# Does a missed recovery lengthen or shorten the projected lifetime?

Dear Ilse,

Your SiGe pMOS readings lose part of the threshold shift before the meter sees it, and the sign of the resulting lifetime error depends on how far you extrapolate. With 2 mV lost from a true shift of 10 mV and a failure limit of 50 mV, the tangent projection in the model below gives a lifetime that is too short, although every reading is too small.

## Premises and conventions

Let $D(t)$ be the magnitude of the true threshold-voltage shift after stress time $t$, and let $M(t)$ be the magnitude that is read. Between the end of stress and the reading, an amount $d$ recovers and is missed. I take

$$D(t)=C\,t^{p},\qquad M(t)=D(t)-d,\qquad C>0,\quad p>0,$$

with the same $d$ at every reading time, and with the power law holding up to the end of life. The last reading is at $t_s$, where $D_s=D(t_s)$ and $0<d<D_s$. Two abbreviations will carry the algebra:

$$u=\frac{D_s}{D_s-d}>1,\qquad L=\ln\frac{D_c}{D_s}.$$

Here $D_c>D_s$ is the failure limit, stated as a **true** shift. The true lifetime $t_{\rm true}$ is defined by $D(t_{\rm true})=D_c$. The apparent lifetime $t_{\rm app}$ is the time at which the tangent to the readings at $t_s$, drawn on logarithmic axes, reaches the same value $D_c$. "Optimistic" means $t_{\rm app}>t_{\rm true}$, and "pessimistic" means $t_{\rm app}<t_{\rm true}$.

For the model device the last reading is at $t_s=$ 10000 s, and the exponent is an assumed $p=$ 0.16. All lifetimes below are therefore the model's. They refer to a fixed gate bias and temperature. If the step from stress to use multiplies both lifetimes by one common factor, that factor cancels in $t_{\rm app}/t_{\rm true}$.

## An attempt that is wrong

**The following argument is wrong, and so is its answer.** I number its lines so that we can find the fault.

> **Line 1.** Each reading is smaller than the true shift: $M(t)=D(t)-d<D(t)$.
>
> **Line 2.** At the last reading, the measured shift is $D_s-d=D_s/u$.
>
> **Line 3.** A smaller measured shift must give an optimistic lifetime, because the projected line starts below the true one and stays below it. The loss just lowers the line, so its exponent is still $p$:
> $$M_{\rm line}(t)=\frac{D_s}{u}\left(\frac{t}{t_s}\right)^{p}.$$
>
> **Line 4.** Setting $M_{\rm line}=D_c$ and dividing by $t_{\rm true}=t_s(D_c/D_s)^{1/p}$ gives
> $$\frac{t_{\rm app}}{t_{\rm true}}=u^{1/p}.$$
>
> **Wrong answer.** The projection is optimistic by a factor of 4.03, whatever the limit $D_c$.

## The symptom

Test the line of the attempt against one more reading, taken at $t_s/2$. The model's reading there is

$$M(t_s/2)=D_s\,2^{-p}-d,$$

which is 6.95 mV. The line of the attempt demands $(D_s-d)\,2^{-p}$, which is 7.16 mV. It passes through the last reading and misses the earlier one by

$$(D_s-d)2^{-p}-\left(D_s2^{-p}-d\right)=d\left(1-2^{-p}\right)>0,$$

or 0.210 mV. The readings climb more steeply towards $t_s$ than the line does.

A line with the slope found in the mended derivation below gives 6.96 mV at $t_s/2$, and its miss is 0.0142 mV. The data thus reject the exponent $p$ for the projected line, and with it the claim that the projected and true lines are parallel.

## The faulty line

Line 3 is at fault. Lines 1 and 2 are correct, and line 4 follows correctly from line 3.

The inequality $M<D$ concerns the readings. The projection is a different curve: it takes both a height and a slope from the readings and continues them beyond $t_s$. Subtracting a constant lowers the height, but it also raises the logarithmic slope, because the same increase in shift is now divided by a smaller value. The lower start delays the crossing of $D_c$, while the steeper slope advances it. Line 3 counts the first effect and omits the second.

Line 3 would be right for another kind of loss. If a fixed fraction $f$ of the shift were missed at every time, then $M=(1-f)\,C\,t^{p}$ would keep the exponent $p$, and with $1-f=1/u$ the factor $u^{1/p}$ would follow. The attempt has replaced a constant loss by a proportional one.

## The mended derivation

**Slope.** Differentiate the logarithm of the reading with respect to $\ln t$. Since $\mathrm dD/\mathrm d\ln t=pD$ and $d$ is constant,

$$\frac{\mathrm d\ln M}{\mathrm d\ln t}=\frac{pD}{D-d}.$$

At $t_s$ this local apparent exponent equals $pu$. In the model it is 0.200, against the true 0.16.

**Tangent.** The line with this slope through the last reading is

$$M_{\rm tan}(t)=\frac{D_s}{u}\left(\frac{t}{t_s}\right)^{pu}.$$

**Apparent lifetime.** Setting $M_{\rm tan}(t_{\rm app})=D_c$ gives $(t_{\rm app}/t_s)^{pu}=uD_c/D_s$, hence

$$\ln\frac{t_{\rm app}}{t_s}=\frac{L+\ln u}{pu}.$$

**True lifetime.** From $D_s(t_{\rm true}/t_s)^p=D_c$,

$$\ln\frac{t_{\rm true}}{t_s}=\frac{L}{p}.$$

**Bias.** The difference is the result we need:

$$\boxed{\;\ln\frac{t_{\rm app}}{t_{\rm true}}=\frac{L+\ln u}{pu}-\frac{L}{p}=\frac{\ln u-(u-1)L}{pu}\;}$$

The term $\ln u$ comes from the lower start, and the term $-(u-1)L$ from the steeper slope. The second grows with the distance of extrapolation. As $pu>0$, the sign is that of the numerator, so the projection is pessimistic when

$$L>L_*=\frac{\ln u}{u-1},\qquad\text{that is,}\qquad D_c>D_*=D_s\,u^{1/(u-1)}.$$

For $D_s<D_c<D_*$ it is optimistic, and at $D_c=D_*$ the two lines cross and the bias vanishes. The exponent $p$ sets the size of the bias but does not enter $D_*$.

For a given true shift $D_s$, there is also a bound that holds for every $d$. For $u>1$,

$$\ln u=\int_1^u\frac{\mathrm dz}{z}<u-1,$$

so $L_*<1$. Whenever $D_c\ge e\,D_s$, with $e$ the base of natural logarithms, the tangent projection is pessimistic for every constant loss between 0 and $D_s$.

For a small lost fraction $x=d/D_s$, insert $u=1/(1-x)$:

$$\ln\frac{t_{\rm app}}{t_{\rm true}}=\frac{-(1-x)\ln(1-x)-xL}{p}=\frac{x(1-L)}{p}+O(x^2).$$

As $x\to0$, the change of sign tends to $L=1$.

## Why low readings can give an early crossing

Suppose you could keep reading, with the same loss, until $M$ itself reached $D_c$. That would happen when $D=D_c+d$, at

$$\frac{t_{\rm full}}{t_{\rm true}}=\left(1+\frac{d}{D_c}\right)^{1/p}>1.$$

In the model this ratio is 1.28. The complete measured curve is therefore optimistic, as intuition suggests. The tangent is not that curve, however. Differentiating the slope once more gives

$$\frac{\mathrm d^2\ln M}{\mathrm d(\ln t)^2}=-\frac{p^2\,d\,D}{(D-d)^2}<0.$$

The measured curve bends downwards on logarithmic axes, so its tangent at $t_s$ lies above it at every later time. The tangent begins below the true line, rises faster, and overtakes it at $D_*$.

## The size of the error in your setting

With 2 mV lost from 10 mV, $u=$ 1.25 and $L_*=$ 0.893. The crossing lies at $D_*=$ 24.4 mV. Your limit of 50 mV has $L=$ 1.61, which is beyond the crossing, so the projection is pessimistic:

$$\frac{t_{\rm app}}{t_{\rm true}}=\exp\left[\frac{\ln u-(u-1)L}{pu}\right],$$

which is 0.408. The true lifetime is 2.34 × 10⁸ s, and the tangent reports 9.54 × 10⁷ s.

At which failure limits does the tangent projection give too short a lifetime? The plot shows $t_{\rm app}/t_{\rm true}$ against the true-shift limit $D_c$, with $D_s=$ 10 mV, $d=$ 2 mV and $p=$ 0.16 held fixed. The ratio falls steadily as the limit rises and passes through 1 at $D_*=$ 24.4 mV, so the projection is optimistic to the left of that limit and pessimistic to the right.

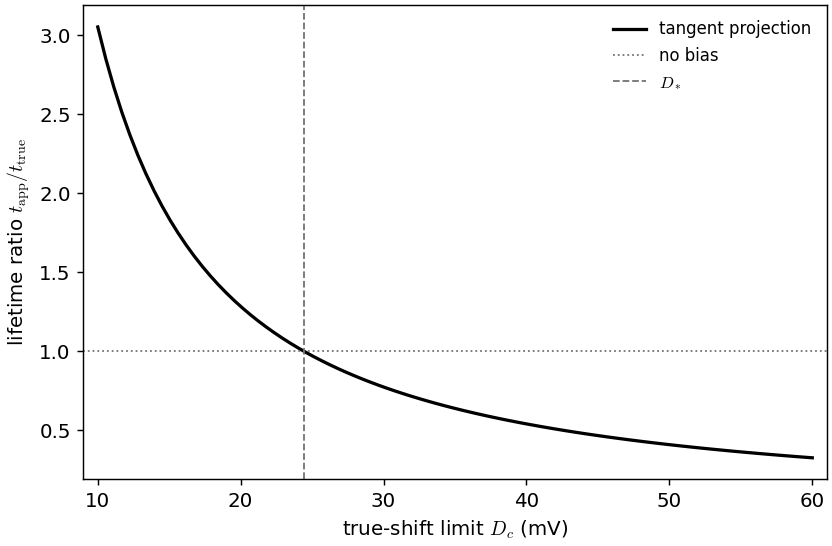

The same readings give other ratios for other limits, and at 20 mV the opposite verdict:

| True-shift limit (mV) | $L$ | Correct $t_{\rm app}/t_{\rm true}$ | Wrong attempt | Correct verdict |
|---:|---:|---:|---:|:---|
| 20 | 0.693 | 1.28 | 4.03 | optimistic |
| 30 | 1.10 | 0.773 | 4.03 | pessimistic |
| 50 | 1.61 | 0.408 | 4.03 | pessimistic |

The wrong attempt overstates the ratio $t_{\rm app}/t_{\rm true}$ by

$$\frac{u^{1/p}}{t_{\rm app}/t_{\rm true}}=\exp\left[\frac{(u-1)(L+\ln u)}{pu}\right]=\left(\frac{D_c}{D_s-d}\right)^{d/(pD_s)},$$

where the last step uses $(u-1)/u=d/D_s$. At your limit this is a factor of 9.88.

The slip does harm if it is used as a correction. Someone who believes the tangent lifetime to be optimistic would divide it by 4.03 and quote 2.36 × 10⁷ s. The tangent lifetime was already too short, and this "correction" moves it further from the truth, to a value too short by the same factor of 9.88.

## Correcting the readings

The remedy is to restore the loss before projecting. Let $M_s=D_s-d$ be your last reading and $n=pu$ the slope you measure there. If $d$ is known, then

$$D_s=M_s+d,\qquad p=n\,\frac{M_s}{M_s+d},$$

and the lifetime follows as

$$t_{\rm true}=t_s\left(\frac{D_c}{M_s+d}\right)^{(M_s+d)/(nM_s)}.$$

For the model device, the reading of 8 mV becomes 10 mV, the slope of 0.200 becomes 0.160, and the formula returns 2.34 × 10⁸ s, the true lifetime found above. Both corrections are needed: restoring the height while keeping the measured slope gives $t_s(D_c/D_s)^{1/(pu)}$, or 3.12 × 10⁷ s, which is shorter even than the uncorrected tangent lifetime.